# Balancing the orders of an attenuated phase-shifting grating

**Student.** I want a dark line on the wafer, so I want a black absorber on the mask. Why should light reflected by the absorber help?

**Lecturer.** Because the lens does not pass the whole mask pattern. Let me fix the premises, and then you can attack them.

1. The mask is a thin grating of period $p$, measured at wafer scale. It multiplies the incident field by a function $m(x)$, the same for every illumination direction used. In each period $m=1$ on the bare mirror, a strip of width $fp$ centred at $x=0$ with $0<f<1$. On the absorber $m=t$, a complex number giving its amplitude and phase relative to the mirror.
2. The source is a dipole: two point poles of equal power, mutually incoherent. Counted from the chief ray, they illuminate the mask with the fields $e^{+i\pi x/p}$ and $e^{-i\pi x/p}$.
3. The lens has numerical aperture $\mathrm{NA}$ at wavelength $\lambda$. It passes spatial frequencies below $\mathrm{NA}/\lambda$ in magnitude, all with the same factor, and blocks the rest. We take
$$\frac{1}{2p}<\frac{\mathrm{NA}}{\lambda}<\frac{3}{2p}.$$
4. At the wafer the electric field points along the lines, so the fields add as scalars. Intensity means squared modulus, in units of the image of a bare mirror.

Contrast is $V=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.

## The two orders

**Student.** Then start with the diffraction orders.

**Lecturer.** Write $m(x)=\sum_n c_n e^{2\pi i n x/p}$, with
$$c_n=\frac1p\int_{-p/2}^{p/2} m(x)\,e^{-2\pi i n x/p}\,dx .$$
Split the mask into a uniform part $t$ plus an extra $1-t$ on the mirror strip. The uniform part contributes to $n=0$ alone. Hence
$$c_0=t+(1-t)f,$$
$$c_1=\frac{1-t}{p}\int_{-fp/2}^{fp/2}\cos\frac{2\pi x}{p}\,dx=(1-t)S,\qquad S=\frac{\sin \pi f}{\pi}.$$
The sine part of the exponential integrates to zero because the strip is symmetric. The same symmetry gives $c_{-1}=c_1$.

**Student.** Which orders reach the wafer?

**Lecturer.** For the first pole, order $n$ leaves the mask with frequency $(n+\tfrac12)/p$. Orders $0$ and $-1$ sit at $\pm1/(2p)$ and pass. All others have magnitude at least $3/(2p)$ and are blocked. The second pole is the mirror image and passes orders $0$ and $+1$. The two fields are
$$E_\pm=c_0e^{\pm i\pi x/p}+c_1e^{\mp i\pi x/p}.$$

## The image of the dipole

**Student.** Two beams interfere perfectly when their moduli are equal. So the answer is $|c_0|=|c_1|$, and the phase of the absorber is irrelevant.

**Lecturer.** For one pole, equal moduli are enough, but the phase of the absorber enters those moduli through $t$. And we have two poles. Their intensities are
$$|E_\pm|^2=|c_0|^2+|c_1|^2+2\,\mathrm{Re}\!\left(c_0c_1^*e^{\pm2\pi i x/p}\right).$$
The poles are incoherent, so we average the intensities. The average of the two exponentials is a cosine, giving
$$I(x)=|c_0|^2+|c_1|^2+2\,\mathrm{Re}(c_0c_1^*)\cos\frac{2\pi x}{p}.$$
Reading off the maximum and minimum,
$$V=\frac{2\,|\mathrm{Re}(c_0c_1^*)|}{|c_0|^2+|c_1|^2}.$$
Suppose $|c_0|=|c_1|$ but the two orders differ in phase by $\psi$. Then $V=|\cos\psi|$. Each pole makes a perfect fringe, but the two fringes are displaced in opposite directions and fill each other's dark lines.

**Student.** So what is the full condition for $V=1$?

**Lecturer.** Let $s=+1$ if $\mathrm{Re}(c_0c_1^*)\ge0$ and $s=-1$ otherwise. Expanding the square shows that
$$1-V=\frac{|c_0-s\,c_1|^2}{|c_0|^2+|c_1|^2}.$$
Contrast is therefore unity exactly when $c_0=c_1$ or $c_0=-c_1$, as complex numbers. The denominator cannot vanish: $c_1=0$ requires $t=1$, and then $c_0=1$.

## The balanced-order condition

**Student.** Take $c_0=c_1$ first. You still owe me the phase of $\pi$.

**Lecturer.** It comes out by itself. The equation is
$$t+(1-t)f=(1-t)S .$$
The value $t=1$ fails, so divide by $1-t$:
$$\frac{t}{1-t}=-(f-S).$$
Call $u=f-S$ and solve for $t$:
$$t=-\frac{u}{1-u}.$$
Now locate $u$. Its derivative is $du/df=1-\cos\pi f$, which is positive for $0<f<1$, and $u$ runs from $0$ at $f=0$ to $1$ at $f=1$. Thus $0<u<1$, and $t$ is real and negative. The absorber must be shifted by $\pi$. Writing $t=-r$ with $r>0$ gives
$$\boxed{\,f-\frac{\sin\pi f}{\pi}=\frac{r}{1+r}\,}$$
Equivalently, $r=u/(1-u)$. Because $u$ increases steadily from $0$ to $1$, each $r>0$ belongs to one clear fraction, and each clear fraction to one $r$.

**Student.** And the other sign? You cannot just drop it.

**Lecturer.** I won't. Setting $c_0=-c_1$ gives the same algebra with $S$ replaced by $-S$:
$$f+\frac{\sin\pi f}{\pi}=\frac{r}{1+r}.$$
This also has unit contrast, but $\mathrm{Re}(c_0c_1^*)$ is negative. The image is then dark at $x=0$, under the mirror strip, and bright under the absorber. The tone is reversed.

**Student.** Surely that needs an absorber brighter than the mirror.

**Lecturer.** Not for every $f$. At $f=\tfrac14$ the reversed solution has $r=$ 0.905, which is below 1. For equal lines and spaces you are right: the left side is $\tfrac12+1/\pi$, which exceeds $\tfrac12$, while $r<1$ makes the right side smaller than $\tfrac12$. So the boxed equation is the condition for unit contrast with the bright lines under the mirror strips. At $f=\tfrac12$ and $r<1$ it is the sole condition for unit contrast.

The absorber amplitude $r$ that gives unit contrast is plotted here against the clear fraction $f$ for both tones, with the absorber phase held at $\pi$. Both curves rise with $f$, and the reversed one always needs the stronger absorber. It lies below $r=1$ only when the mirror strip is narrow, whereas the upright curve stays below that line until well past $f=\tfrac12$.

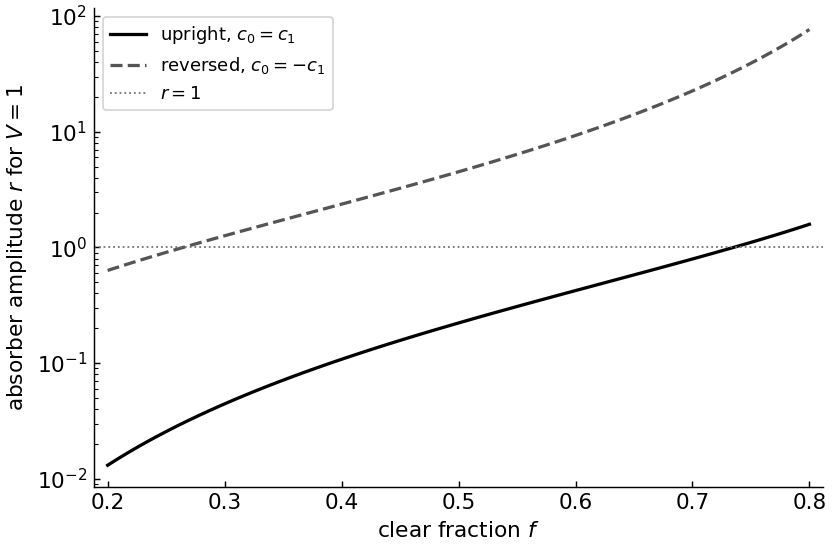

## Two objections

**Student.** You assumed perfect focus.

**Lecturer.** Defocus multiplies each plane wave by a phase that depends on the magnitude of its spatial frequency. Both beams from a pole have magnitude $1/(2p)$, so they acquire the same phase. It drops out of $|E_\pm|^2$, and the image is unchanged. This uses the point poles placed at $\pm1/(2p)$.

**Student.** A real absorber has height. Does your condition survive on a thick mask?

**Lecturer.** Separate the two steps. Suppose the mask and the chief ray are both unchanged under $x\to-x$, and keep the scalar premise. Let the first pole produce a zeroth order $a$ and a passed first order $b$. By reflection, the second pole produces the same $a$ and $b$. The contrast calculation then goes through with $a$ and $b$ in place of $c_0$ and $c_1$, so unit contrast still requires $a=\pm b$. What used thinness was the link from $f$ and $t$ to the orders. On a thick mask, the correction consists of adjusting the geometry until the complex orders themselves satisfy $a=b$, if the upright tone is wanted.

## Equal lines and spaces under a dipole

**Student.** Give me a case with numbers.

**Lecturer.** Take a wavelength of 13.5 nm, a numerical aperture of 0.33 and a period of 32 nm at the wafer, with $f=\tfrac12$. Each pole sits at a fraction
$$\sigma=\frac{\lambda}{2p\,\mathrm{NA}}$$
of the pupil radius, here 0.639. This lies between $\tfrac13$ and $1$, so premise 3 holds and exactly two orders pass per pole.

With $f=\tfrac12$ we have $S=1/\pi$ and $u=\tfrac12-1/\pi$. The boxed condition gives
$$r=\frac{\tfrac12-1/\pi}{\tfrac12+1/\pi}=\frac{\pi-2}{\pi+2}.$$
That is $r=$ 0.222. The reflectance relative to the mirror is $r^2$, or 4.93 percent.

**Student.** And my black absorber?

**Lecturer.** Put $t=-r$ into the orders:
$$c_0=\frac{1-r}{2},\qquad c_1=\frac{1+r}{\pi}.$$
The intensity extremes are $(c_0+c_1)^2$ and $(c_0-c_1)^2$. Compare the two masks:

| Quantity | Black absorber, $r=0$ | Balanced absorber |
|---|---:|---:|
| $c_0$ | 0.500 | 0.389 |
| $c_1$ | 0.318 | 0.389 |
| Maximum intensity | 0.670 | 0.605 |
| Minimum intensity | 0.0330 | 0 |
| Contrast $V$ | 0.906 | 1 |

**Student.** So my black mask leaves light in the dark line, and the reflecting absorber removes it. But the bright line became dimmer.

**Lecturer.** Both are true. The black mask sends too much amplitude into the zeroth order. The shifted absorber subtracts from that order and adds to the first, until they cancel at the centre of the dark line. At balance both equal $2/(\pi+2)$, and the image is
$$I(x)=\frac{16}{(\pi+2)^2}\cos^2\frac{\pi x}{p}.$$
Its peak is 90.4 percent of the peak with the black absorber. That is the price of the zero in this model.